# Liquid metal released in a closed-ampoule anneal

A compound MX that gives up X to the vapour leaves M behind. If the M collects as a liquid, that liquid also dissolves some X, and this changes the amount of liquid formed. Two atom balances settle how much M the liquid holds.

## Premises and conventions

1. The ampoule is closed, inert and at one temperature $T$. Before the anneal it holds $N_0$ moles of solid MX, counted in formula units, and no gas.
2. The solid keeps the ratio M : X = 1 : 1 throughout.
3. At equilibrium three phases coexist: solid MX, a liquid and a vapour. Interfacial energies are left out.
4. In the liquid, $x$ is the mole fraction of X, counted in atoms. The liquid is M-rich, so $0<x<1/2$.
5. The vapour is an ideal mixture of $\mathrm{X_2}$, $\mathrm{X_4}$ and monatomic M, with partial pressures $p_{\mathrm{X_2}}$, $p_{\mathrm{X_4}}$ and $p_{\mathrm M}$.
6. $V$ is the free volume, meaning the volume the vapour fills at equilibrium.

**Predict:** with $T$ fixed, can the pressures and $x$ still be varied?

They cannot. The phase rule for two components and three phases gives $F=2-3+2=1$ degree of freedom, and fixing $T$ uses it. The pressures and $x$ are therefore set by $T$, whatever the size of the chip or the ampoule. What remains to be found is the amount of each phase.

## Step 1: count the atoms in the vapour

**Predict:** which weights do the two pressures of X carry?

The ideal-gas law gives $p_iV/(RT)$ moles of molecules of species $i$. Each $\mathrm{X_2}$ holds two atoms of X and each $\mathrm{X_4}$ holds four. The vapour therefore contains

$$g=\frac{(2p_{\mathrm{X_2}}+4p_{\mathrm{X_4}})V}{RT},\qquad m=\frac{p_{\mathrm M}V}{RT}$$

moles of X atoms and of M atoms, respectively.

## Step 2: write one balance for each element

Let $\xi$ be the moles of MX that the solid has lost, and $L$ the total moles of atoms in the liquid. The lost solid supplied $\xi$ moles of M and $\xi$ moles of X.

**Predict:** where can these atoms be now?

They are in the liquid or in the vapour, since the ampoule is closed and inert. Hence

$$\text{M:}\quad \xi=(1-x)L+m,$$

$$\text{X:}\quad \xi=xL+g.$$

## Step 3: eliminate the lost solid

Subtracting the X balance from the M balance removes $\xi$:

$$0=(1-2x)L+m-g.$$

Since $x<1/2$, the factor $1-2x$ is positive and may be divided out:

$$L=\frac{g-m}{1-2x}.$$

A positive amount of liquid thus requires $g>m$: the vapour must hold more X than M. If $x$ were greater than $1/2$, the same vapour would give a negative $L$. Taking excess X out of a 1 : 1 solid cannot leave an X-rich liquid.

The liquid holds $n_{\mathrm M}=(1-x)L$ moles of M, so

$$n_{\mathrm M}=\frac{1-x}{1-2x}\,(g-m).$$

## Step 4: drop the M vapour

**Predict:** with which quantity must $p_{\mathrm M}$ be compared?

Factor $g$ out of the bracket:

$$g-m=g(1-\varepsilon),\qquad \varepsilon=\frac{m}{g}=\frac{p_{\mathrm M}}{2p_{\mathrm{X_2}}+4p_{\mathrm{X_4}}}.$$

The M vapour lowers $n_{\mathrm M}$ by the fraction $\varepsilon$. For $\varepsilon\ll1$ it may be dropped, which gives the result:

$$\boxed{n_{\mathrm M}=\frac{1-x}{1-2x}\,\frac{(2p_{\mathrm{X_2}}+4p_{\mathrm{X_4}})V}{RT}}$$

With $m=0$ the M balance reads $\xi=n_{\mathrm M}$, so this is also the amount of MX lost by the solid. Some solid remains if $n_{\mathrm M}<N_0$.

**Predict:** what happens to $n_{\mathrm M}$ if the chip is made twice as heavy while $T$ and $V$ stay the same?

Nothing changes, because $N_0$ does not appear in the result. Doubling $V$ at the same $T$ doubles $n_{\mathrm M}$, provided solid still remains.

## Step 5: see where the prefactor comes from

As $x\to0$ the prefactor tends to 1, and each mole of X atoms in the vapour leaves one mole of M in the liquid. For $x>0$ the prefactor can be rebuilt by bookkeeping, again with $m=0$.

Filling the vapour with $g$ moles of X first leaves $g$ moles of M. To reach the mole fraction $x$, the liquid needs

$$r=\frac{x}{1-x}$$

moles of X per mole of M.

**Predict:** if more MX dissolves to supply this X, is the liquid then saturated?

Not yet. Dissolving $rg$ moles of MX supplies the $rg$ moles of X, but it also brings $rg$ moles of new M. The new M needs $r^2g$ moles of X, and so on. The total M is

$$n_{\mathrm M}=g(1+r+r^2+\dots)=\frac{g}{1-r}=\frac{1-x}{1-2x}\,g.$$

The series converges because $r<1$, which is the same condition as $x<1/2$. The prefactor also grows with $x$, since

$$\frac{d}{dx}\,\frac{1-x}{1-2x}=\frac{1}{(1-2x)^2}>0.$$

The full prefactor is compared with the series cut off after one, two and three terms, each drawn as $n_{\mathrm M}/g$ against $x$ with $m=0$. All four curves start together at $x=0$, and each further term follows the full prefactor to larger $x$. Towards the right edge even three terms fall well short, because $r$ is no longer small and the later rounds of dissolution still add much M.

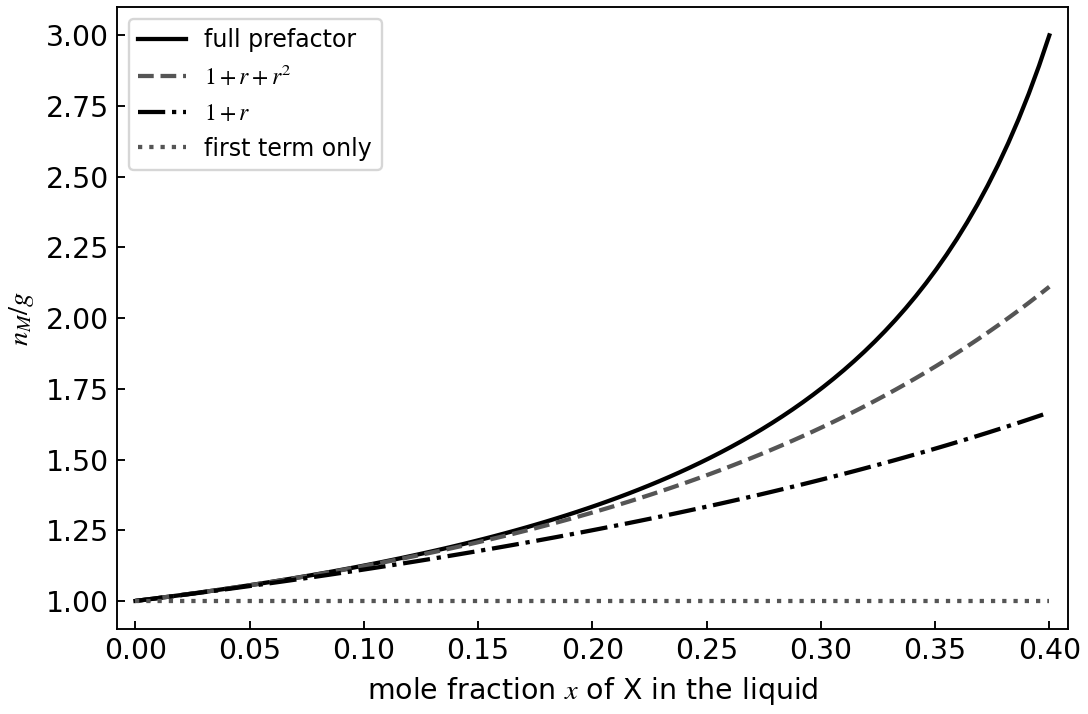

## Step 6: ask how to prevent the liquid

Suppose $a$ moles of X atoms are sealed in with the chip as the element.

**Predict:** which balance changes?

The X balance becomes $\xi+a=xL+g$, while the M balance stays as it was. Subtraction now gives

$$L=\frac{g-m-a}{1-2x}.$$

As long as the three phases coexist, $g$, $m$ and $x$ keep their values, so added X reduces the liquid linearly. The liquid vanishes at $a=g-m$. With M vapour dropped, the charge needed is the X content of the saturated vapour, without the prefactor.

## Numerical illustration: a GaP chip

A GaP chip of 50 mg is annealed at 1200 K in an evacuated ampoule with a free volume of 5 cm³. Here M is Ga and X is P. The equilibrium data are assumed parameters of a model system:

| Assumed quantity | Value |
|---|---|
| pressure of $\mathrm{P_2}$ | 10 Pa |
| pressure of $\mathrm{P_4}$ | 0.1 Pa |
| pressure of Ga | 0.1 Pa |
| mole fraction $x$ of P in the liquid | 0.01 |

**Predict:** which check comes before the boxed formula is used?

The Ga vapour must be small on the scale found in Step 4. Here $\varepsilon$ is 0.49 %, below one hundredth, so the Ga vapour is dropped.

The vapour holds $g=$ 1.02 × 10⁻⁸ mol of P atoms. The prefactor is 1.010, and the liquid therefore holds

$n_{\mathrm{Ga}}=$ 1.03 × 10⁻⁸ mol of Ga.

The chip started with $N_0=$ 4.97 × 10⁻⁴ mol of GaP, which is more than $n_{\mathrm{Ga}}$, so solid remains as the derivation requires. With atomic masses of 69.723 amu for Ga and 30.974 amu for P, the model anneal leaves 7.20 × 10⁻⁴ mg of Ga in the liquid. Sealing in 3.17 × 10⁻⁴ mg of elemental phosphorus would bring the liquid to zero in the same approximation.